# How long a line can an excess-flow valve protect?

An excess-flow valve at the gas source closes when the mass flow through it exceeds a set value, the trip flow $\dot m_t$. If the line breaks far away, friction in the tube limits the escaping flow. The seven problems below find the length at which that flow has sunk to the trip flow, and then apply it to a chlorine line. Cover each solution until you have answered the question marked **Predict**.

**Premises and symbols**

- The line is a uniform tube of inner diameter $D$ and cross-section $A=\pi D^2/4$. Wall friction is its one source of loss.
- The gas is ideal, with molar mass $M$, and the tube wall keeps it at temperature $T$. We write $a^2=RT/M$, so that the density is $\rho=p/a^2$.
- $P_1$ is the absolute pressure just behind the valve and is held constant. $P_2$ is the absolute pressure of the surroundings.
- The break is full-bore: the whole cross-section is open, and all gas that passes the valve leaves there. The flow is steady.
- $f$ is the Darcy friction factor, defined by the wall shear stress $\tau=f\rho v^2/8$. It is taken as one constant for all flows considered.
- Inertial pressure loss is neglected in Problems 1 to 3. Problem 4 restores it.

## Problem 1. What does friction do to the pressure?

Gas flows with mass flux $G=\dot m/A$ along the tube, in the direction of increasing $x$. Find the differential equation for $p(x)$.

**Predict:** the gas expands as its pressure falls. Does the pressure gradient become steeper or flatter towards the open end?

### Solution

Take a slice of length $dx$. Without inertia, the pressure force on the slice balances the wall friction:

$$-A\,dp=\tau\,\pi D\,dx .$$

With $A=\pi D^2/4$ and $\tau=f\rho v^2/8$ this becomes

$$\frac{dp}{dx}=-\frac{4\tau}{D}=-\frac{f}{D}\,\frac{\rho v^2}{2}.$$

In steady flow $G=\rho v$ is the same at every $x$, so $\rho v^2=G^2/\rho=G^2a^2/p$. Therefore

$$\frac{dp}{dx}=-\frac{fG^2a^2}{2D\,p}. \qquad (1)$$

The pressure stands in the denominator, so the gradient becomes steeper towards the open end. The velocity $v=Ga^2/p$ grows there too: thinner gas must move faster to carry the same mass.

## Problem 2. How much gas leaves the break?

The line breaks at distance $L$ from the valve. Find the pressure profile and the mass flow, with exit pressure $P_2$.

**Predict:** equation (1) has $p$ in the denominator. Which power of $p$ will fall linearly along the tube?

### Solution

Multiply (1) by $2p$. The left side is then the derivative of $p^2$:

$$\frac{d(p^2)}{dx}=-\frac{fG^2a^2}{D}.$$

The right side is constant, so the square of the pressure falls linearly. Integration from the valve to the break gives

$$P_1^2-P_2^2=\frac{fL}{D}\,G^2a^2. \qquad (2)$$

Measured back from the break, the profile is

$$p(x)=\sqrt{P_2^2+\frac{fG^2a^2}{D}(L-x)} .$$

At half length the pressure is $\sqrt{(P_1^2+P_2^2)/2}$, which lies above the arithmetic mean of $P_1$ and $P_2$. More than half of the pressure drop therefore falls in the second half of the tube, in line with the steeper gradient of Problem 1.

Solve (2) for $G$, and insert $\dot m=GA$ and $a^2=RT/M$:

$$\dot m(L)=A\sqrt{\frac{DM\,(P_1^2-P_2^2)}{fRT\,L}}. \qquad (3)$$

**Predict before you go on:** the break moves four times as far away. What happens to the flow?

It halves, because $\dot m\propto L^{-1/2}$. A distant break releases less gas per second, and so it is harder for the valve to recognise.

## Problem 3. When does the valve trip?

The valve closes if $\dot m>\dot m_t$. Turn this condition into a condition on the length.

**Predict:** you want a valve to protect a line twice as long. By which factor must you lower the trip flow?

### Solution

Both sides of $\dot m(L)>\dot m_t$ are positive, so squaring keeps the inequality. With (3),

$$\frac{A^2DM\,(P_1^2-P_2^2)}{fRT\,L}>\dot m_t^2 .$$

Multiplication by the positive quantity $L/\dot m_t^2$ gives

$$\boxed{L<L_{\max}=\frac{A^2DM\,(P_1^2-P_2^2)}{fRT\,\dot m_t^2}} \qquad (4)$$

Each step can be reversed. The valve therefore trips if (4) holds, and only if it holds. At $L=L_{\max}$ the flow just equals the trip flow, and the valve stays open.

The trip flow enters as $\dot m_t^{-2}$, so doubling the length requires a trip flow lower by the factor $\sqrt2$.

Two consequences follow.

1. **The bore matters strongly.** Since $A^2D=\pi^2D^5/16$, the protected length grows as $D^5$ at fixed $f$ and fixed trip flow.
2. **A long line is protected in part.** For a break at distance $x$ from the valve, the tube beyond the break does not carry the escaping flow. Then $x$ takes the place of $L$ in (4). Breaks with $x<L_{\max}$ close the valve, and breaks farther out do not.

## Problem 4. What does the neglected inertia change?

The gas accelerates on its way to the break, and that also costs pressure. Find the corrected limit.

**Predict:** does inertia lengthen or shorten the protected line?

### Solution

The momentum balance for steady flow in a uniform tube is

$$\frac{dp}{dx}+G\frac{dv}{dx}+\frac{fGv}{2D}=0 .$$

With $v=Ga^2/p$ we have $dv/dx=-(Ga^2/p^2)\,dp/dx$. Insert both and multiply by $p$:

$$\left(p-\frac{G^2a^2}{p}\right)\frac{dp}{dx}=-\frac{fG^2a^2}{2D}. \qquad (5)$$

Integrate from $P_1$ at the valve to $P_2$ at the break and multiply by $-2$:

$$P_1^2-P_2^2=G^2a^2\left(\frac{fL}{D}+2\ln\frac{P_1}{P_2}\right).$$

Set $G=G_t=\dot m_t/A$ and solve for the length:

$$L_{\text{in}}=L_{\max}-\frac{2D}{f}\ln\frac{P_1}{P_2}. \qquad (6)$$

For $P_1>P_2$ the logarithm is positive, so inertia shortens the protected line. The simple limit (4) is too long by this amount, and the error lies on the unsafe side.

Equation (6) needs one check. The bracket in (5) must stay positive up to the exit, which requires

$$G_ta<P_2. \qquad (7)$$

**Predict:** a break close to the valve can drive a flow that violates this inequality. Does the valve then miss the break?

No. Such an isothermal flow is choked: it leaves with $v=a$, at an exit pressure $p_e=Ga$ that is not below $P_2$. Hence $G\ge P_2/a$, and by (7) this exceeds $G_t$. The valve trips.

## Problem 5. Why is low delivery pressure difficult?

Write $P_1=P_2+\Delta$, where $\Delta$ is the gauge pressure. Find how $L_{\max}$ behaves for small $\Delta$, how sensitive it is to $P_1$, and which delivery pressure a line of given length needs.

**Predict:** for small $\Delta$, does $L_{\max}$ vanish linearly or quadratically?

### Solution

The difference of squares factorises:

$$P_1^2-P_2^2=\Delta\,(2P_2+\Delta).$$

For $\Delta\ll P_2$ the bracket tends to $2P_2$, so $L_{\max}$ vanishes linearly with the gauge pressure. At $\Delta=0$ no length is protected, since no pressure difference drives gas out of the break.

The relative sensitivity to the absolute delivery pressure is

$$\frac{P_1}{L_{\max}}\frac{\partial L_{\max}}{\partial P_1}=\frac{2P_1^2}{P_1^2-P_2^2}. \qquad (8)$$

For $P_1\gg P_2$ it tends to 2. As $P_1$ approaches $P_2$ it grows without bound. A small sag of the regulator then removes a large share of the protected length.

Finally, solve (4) for the pressure. A line of length $L$ is protected if

$$P_1>P_{\min}=\sqrt{P_2^2+\frac{fRT\,\dot m_t^2\,L}{A^2DM}} . \qquad (9)$$

## Problem 6. Does the valve protect this chlorine line?

A gas cabinet feeds chlorine to an etch tool. The data of the exercise are:

| Quantity | Value |
|---|---|
| Molecular mass of Cl₂ | 70.9 amu |
| Temperature | 295 K |
| Inner diameter | 4.6 mm |
| Delivery pressure $P_1$, absolute | 150 kPa |
| Surrounding pressure $P_2$, absolute | 100 kPa |
| Trip flow $\dot m_t$ | 0.5 g/s |
| Line length | 80 m |
| Highest normal draw of the tool | 0.25 g/s |

The Darcy factor is an assumed model parameter, $f=$ 0.03. The lengths and break flows below are therefore results of this model line.

**Predict:** the normal draw lies well under the trip flow, so the valve does not disturb the process. Does that tell you whether it responds to a break at the tool?

### Solution

It does not. The response depends on the flow that the broken line can carry, and (4) must decide.

**Step 1: the ingredients.** The cross-section is $A=$ 16.6 mm², and the trip flux is $G_t=$ 30.1 kg/(m² s). The molar mass is $M=$ 70.9 g/mol, which gives $a=$ 186 m/s.

**Step 2: the limit.** Equation (4) gives

$L_{\max}=$ 61.2 m.

The line is longer than this. A full-bore break at the tool does not trip the valve.

**Step 3: breaks along the line.** Equation (3), with the break distance $x$ in place of $L$, gives:

| Break at $x$ (m) | Escaping flow (g/s) | Valve |
|---|---|---|
| 20 | 0.875 | closes |
| 40 | 0.619 | closes |
| 60 | 0.505 | closes |
| 80 | 0.437 | stays open |

The last 18.8 m of the line are unprotected. A break at the tool releases 0.437 g/s for as long as the source holds its pressure and nothing else closes the supply.

Step 3 is plotted here as a continuous curve, the escaping flow from (3) against the break distance $x$ up to the tool, with $P_1=$ 150 kPa, $P_2=$ 100 kPa, $D=$ 4.6 mm, $T=$ 295 K and $f=$ 0.03 held fixed. The curve falls below the trip flow at $L_{\max}=$ 61.2 m. Beyond that point the escaping flow lies between the normal draw and the trip flow, so the valve stays open.

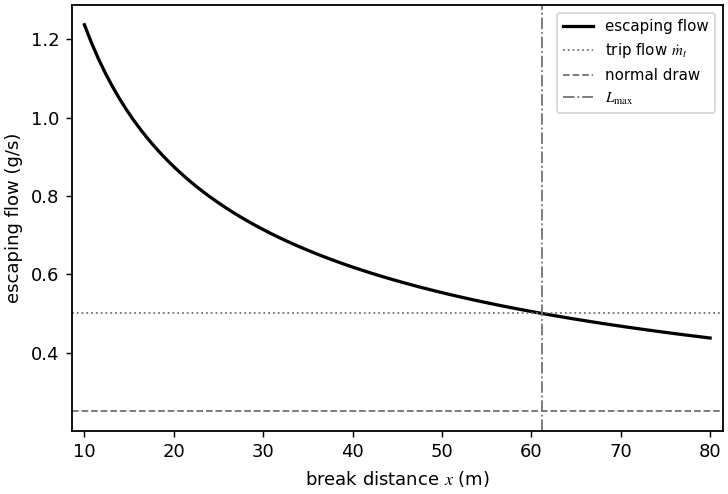

**Step 4: inertia.** The product $G_ta$ is 5.60 kPa. This is below $P_2$, so condition (7) holds. By (6), inertia shortens the limit by 0.124 m, to 61.1 m. The verdict stands.

**Step 5: the delivery pressure.** By (8), the relative sensitivity is 3.60. To first order, a drop of one percent in absolute delivery pressure costs that many percent of the protected length. By (9), the present trip flow would suit the full line if the delivery pressure were above 162 kPa, with inertia neglected.

## Problem 7. Choose a trip flow that covers the whole line

The delivery pressure is to stay low, so the trip flow must change. The actual trip flow may deviate from its nominal value by up to 10 % either way. During a break the regulator may sag, but it holds at least 145 kPa. Find the permitted nominal settings and test 0.35 g/s.

**Predict:** which end of the tolerance band threatens safety, and which end threatens the process?

### Solution

A valve that trips too high may miss a break. A valve that trips too low may close during normal operation. The nominal setting $\dot m_n$ must therefore satisfy two conditions. With the relative tolerance $\delta$, the normal draw $\dot m_d$ and the flow $\dot m_b$ from a break at the tool, they are

$$\dot m_n(1-\delta)>\dot m_d,\qquad \dot m_n(1+\delta)<\dot m_b .$$

For $\dot m_b$, use the lowest delivery pressure and include inertia. Problem 4 gives

$$\dot m_b=\frac{A}{a}\sqrt{\frac{P_1^2-P_2^2}{fL/D+2\ln(P_1/P_2)}} .$$

With $P_1=$ 145 kPa and the full line length, $\dot m_b=$ 0.410 g/s. The permitted window is

0.278 g/s $<\dot m_n<$ 0.373 g/s.

The proposed setting of 0.35 g/s lies inside it.

**Predict:** how can you confirm this with the length formula?

Insert the least favourable values into (4): the highest actual trip flow, 0.385 g/s, and the lowest delivery pressure. The limit is 91.1 m, and after the correction (6) it is 90.9 m. Both exceed the line length of 80 m. At the other end of the band, the lowest actual trip flow is 0.315 g/s, which is above the normal draw.

Under the stated premises, the new setting closes the valve for a full-bore break anywhere on the chlorine line and leaves the normal draw undisturbed.